# Predicting interband absorption in a gated Dirac sheet

A gated graphene sheet is modelled by two linear bands, $\pm\hbar v k$, with fourfold spin and valley degeneracy and an assumed velocity $v$ of 10⁶ m/s. The gate adds 5 × 10¹² electrons per cm², the sheet is at 300 K, and a weak beam has photon energy 0.45 eV.

**The question.** How does interband absorption respond, in sign and size, when one of these is changed: gate charge, temperature, gate polarity or photon energy? And what happens if the beam is replaced by thermal radiation hotter than the sheet?

## 1. Where the occupation factors come from

Let $N_i$ be the number of particles in mode $i$. Upper signs refer to bosons, lower signs to fermions. The ladder operators give

$$\|a_i|N_i\rangle\|^2=N_i,\qquad \|a_i^\dagger|N_i\rangle\|^2=1\pm N_i .$$

For a collision $1,2\to3,4$ between four different modes, the golden rule contains the squared matrix element of $a_3^\dagger a_4^\dagger a_2a_1$. If the modes are statistically independent, with means $n_i=\langle N_i\rangle$, the average rate is

$$R_{12\to34}=w\,n_1n_2(1\pm n_3)(1\pm n_4).$$

The plus sign is Bose enhancement, the minus sign Pauli blocking. Because the interaction is Hermitian, the reverse collision has the same weight $w\ge 0$.

> **Pause and predict.** Which function of $n$ must balance between the two sides of a collision for its net rate to vanish?

Define $\varphi_i=\ln[n_i/(1\pm n_i)]$, with $n_i>0$ and, for fermions, $n_i<1$. With $P=\prod_{i=1}^4(1\pm n_i)$, $a=\varphi_1+\varphi_2$ and $b=\varphi_3+\varphi_4$, the collision term is

$$\dot n_1=\sum_{2,3,4}wP\,(e^{b}-e^{a}).$$

Multiply by $\varphi_1$, sum over mode 1, and use the symmetry of $w$ under $1\leftrightarrow2$, $3\leftrightarrow4$ and exchange of the two pairs:

$$\sum_1\varphi_1\dot n_1=-\tfrac14\sum_{1,2,3,4}wP\,(a-b)(e^a-e^b).$$

No term in the last sum is negative. If every $\dot n_i$ vanishes, then $a=b$ in each collision with $w>0$: balance holds collision by collision, and $\varphi$ is an additive conserved quantity.

Now assume that the collisions conserve no additive quantities other than particle number, energy and momentum, and that the gas is at rest. Then $\varphi$ is linear in energy, $\varphi=(\mu-\epsilon)/k_BT$, which defines $T$ and $\mu$, and

$$n=\frac{1}{e^{(\epsilon-\mu)/k_BT}\mp1}.$$

For the electrons in the sheet, assume also that collisions transfer them between the bands. Both bands then share one $\mu$ and one Fermi function $f$.

## 2. From collisions to absorption

Neglect the photon momentum and level broadening. A photon of energy $\hbar\omega$ then connects a valence state at $-\epsilon$ with a conduction state at $+\epsilon$, where $\epsilon=\hbar\omega/2$ and energies are measured from the band crossing. Write $f_v=f(-\epsilon)$, $f_c=f(\epsilon)$, and let $N$ be the mean photon number in the mode. The same ladder factors give, apart from a common prefactor,

$$\text{absorption}=N f_v(1-f_c),\qquad \text{emission}=(N+1)f_c(1-f_v).$$

> **Pause and predict.** The difference has a part proportional to $N$. Which combination of $f_v$ and $f_c$ multiplies it?

The products $f_vf_c$ cancel:

$$\text{absorption}-\text{emission}=N(f_v-f_c)-f_c(1-f_v).$$

The beam is therefore attenuated in proportion to

$$B=f_v-f_c=\frac{\sinh(\epsilon/k_BT)}{\cosh(\epsilon/k_BT)+\cosh(\mu/k_BT)} .$$

$B$ is the absorption relative to that of a full valence state and an empty conduction state at the same photon energy. The beam is assumed too weak to alter $f$.

For $\mu>0$ a simpler form helps with predictions. Let

$$Q=\frac{f_c}{1-f_c}=e^{(\mu-\epsilon)/k_BT},\qquad B=\frac1{1+Q}-(1-f_v).$$

The last term is smaller than $e^{-(\mu+\epsilon)/k_BT}$, which is 8.1 × 10⁻⁹ in the starting state. Dropping it leaves $B\simeq1/(1+Q)$: the odds $Q$ that the final state is occupied control the absorption.

## 3. The starting state

The gate fixes the net density $\rho$, electrons minus holes, so $\mu$ has to be found from it. With $\eta=\mu/k_BT$ and the density of states $2|\epsilon|/[\pi(\hbar v)^2]$,

$$\rho=\frac2\pi\left(\frac{k_BT}{\hbar v}\right)^2 D(\eta),\qquad D(\eta)=\int_0^\infty\!\left[\frac{u}{e^{u-\eta}+1}-\frac{u}{e^{u+\eta}+1}\right]du .$$

Differentiation gives $D'(\eta)=\eta+2\ln(1+e^{-\eta})$. Since $D(0)=0$ and $\int_0^\infty\ln(1+e^{-s})\,ds=\pi^2/12$,

$$D(\eta)=\frac{\eta^2}{2}+\frac{\pi^2}{6}-2\int_\eta^\infty\ln(1+e^{-s})\,ds .$$

For $\eta>0$ the last term is smaller in magnitude than $2e^{-\eta}$, here 9.8 × 10⁻⁵, compared with 49.3 for $\eta^2/2$. Without it,

$$\mu=\sqrt{E_F^2-\frac{\pi^2}{3}(k_BT)^2},\qquad E_F=\hbar v\sqrt{\pi\rho}.$$

The numbers are $E_F=$ 0.2609 eV and $\mu=$ 0.2566 eV. The photon energy lies below $2E_F=$ 0.522 eV, and also below $2\mu$. The odds are $Q=$ 3.40, so $B=$ 0.227. Thermal smearing leaves part of the transition open.

## 4. Change one condition at a time

Each change starts again from this state unless another start is named.

### Change A: more gate charge

The density is multiplied by 1.2.

> **Pause and predict.** Does absorption rise or fall? Estimate the factor by which $Q$ changes.

**Reasoning.** More electrons raise $\mu$ and fill the final state further, so absorption falls. $E_F$ grows as $\sqrt\rho$, which adds 24.9 meV. At fixed $T$, $d\mu/dE_F=E_F/\mu>1$, so $\mu$ rises by more than that. The odds must grow by more than $e^{\Delta E_F/k_BT}=$ 2.62.

**Calculation.** The new $\mu$ is 0.2819 eV. The odds grow by a factor of 2.66, and $B$ falls to 0.0997.

### Change B: a colder sheet

The sheet is cooled to a third of its temperature, 100 K, at fixed gate charge.

> **Pause and predict.** If $\mu$ stayed fixed, what would happen to $Q$ when $T$ is divided by three?

**Reasoning.** The exponent $(\mu-\epsilon)/k_BT$ would triple, so $Q$ would be cubed, giving 39.2. At fixed charge $\mu$ also rises on cooling, because the thermal term under the root shrinks. Since $\mu>\epsilon$, both effects strengthen the blocking. The odds exceed the cube.

**Calculation.** $\mu$ becomes 0.2604 eV, $Q$ becomes 60.8, and $B$ falls to 0.0162.

### Change C: reversed gate polarity

The gate now removes as many electrons as it previously added.

> **Pause and predict.** The conduction state is now nearly empty. Does the absorption recover?

**Reasoning.** Reversing $\rho$ reverses $\mu$, because $D$ is odd. The final state opens, but the initial valence state loses its electron with the same probability. The obstacle moves from $1-f_c$ to $f_v$.

**Calculation.** $B$ contains $\mu$ through $\cosh(\mu/k_BT)$, which is even. It stays at 0.227; the change is zero.

### Change D: a larger photon energy

The photon energy is raised to 0.6 eV, above $2E_F$.

> **Pause and predict.** By what energy does the final state move, and what does that do to $Q$?

**Reasoning.** The final state moves up by half the increase in photon energy, to a level above $\mu$. The odds are multiplied by $e^{-\Delta(\hbar\omega)/2k_BT}=$ 0.0550, and absorption rises.

**Calculation.** $Q$ becomes 0.187 and $B$ rises to 0.843.

**A twist.** Keep this larger photon energy and cool to 100 K. Will absorption fall, as in change B?

The final state now lies above $\mu$, so the exponent of $Q$ is negative and cooling can empty the state. The rise of $\mu$ opposes this, but $\mu$ remains below $E_F$. Hence $Q$ is below $e^{-(\epsilon-E_F)/k_BT}=$ 0.0107 at the lower temperature. The calculation gives $Q=$ 0.0101, and $B$ rises to 0.990. Cooling has opposite effects at the two photon energies.

The two curves of $B$ against photon energy cross at 0.525 eV, between the two photon energies used here, which are marked. They are drawn for sheet temperatures of 300 K and 100 K, with the gate charge fixed at 5 × 10¹² electrons per cm². To the left of the crossing the colder sheet absorbs less, and to the right it absorbs more.

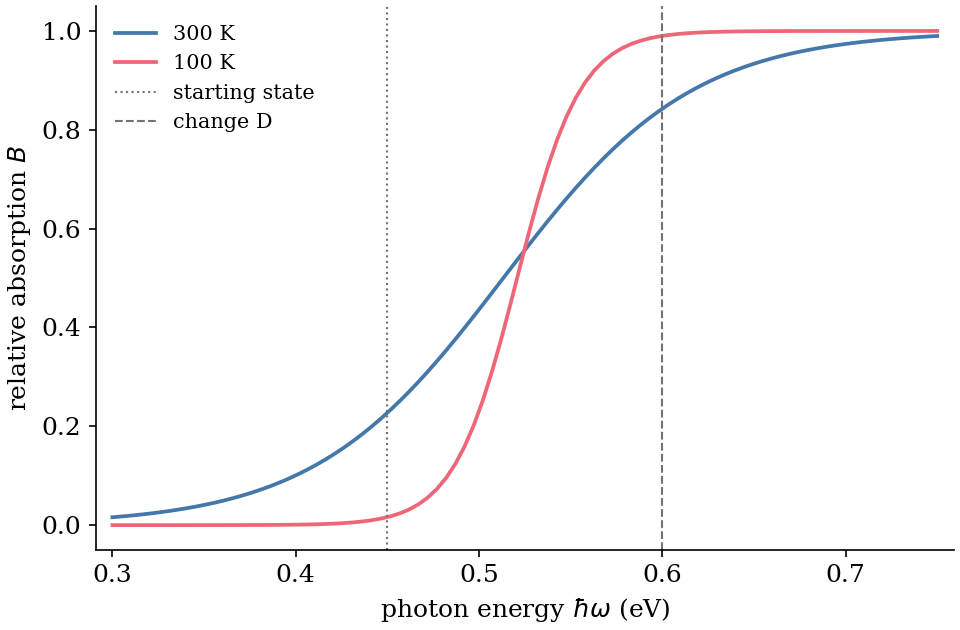

### Change E: hotter radiation

Replace the beam by thermal radiation in the same mode, with the original photon energy. First let its temperature $T_r$ equal that of the sheet; then raise it to 330 K while the electrons stay at 300 K.

> **Pause and predict.** What is the net transition rate at equal temperatures? Does the ratio of absorption to emission depend on the gate charge?

**Reasoning.** Thermal photons obey $N/(N+1)=e^{-\hbar\omega/k_BT_r}$. The Fermi functions give

$$\frac{f_v}{1-f_v}\,\frac{1-f_c}{f_c}=e^{\hbar\omega/k_BT},$$

in which $\mu$ has cancelled. Therefore

$$\frac{\text{absorption}}{\text{emission}}=\exp\!\left[\frac{\hbar\omega}{k_B}\left(\frac1T-\frac1{T_r}\right)\right].$$

At equal temperatures the ratio is one and the net rate is zero, however strong the Pauli blocking. Hotter radiation produces net absorption. The gate charge changes both rates by the same factor.

**Calculation.** At 330 K, absorption exceeds emission by a factor of 4.87.

## 5. Check your predictions

| Condition | $B$ | Response |
|---|---|---|
| Starting state | 0.227 | reference |
| A: more gate charge | 0.0997 | falls |
| B: colder sheet | 0.0162 | falls |
| C: reversed polarity | 0.227 | unchanged |
| D: larger photon energy | 0.843 | rises |
| D, then colder sheet | 0.990 | rises further |

In change E the electron occupations, and hence $B$, keep their starting values. The radiation temperature alters the balance between absorption and emission through $N/(N+1)$.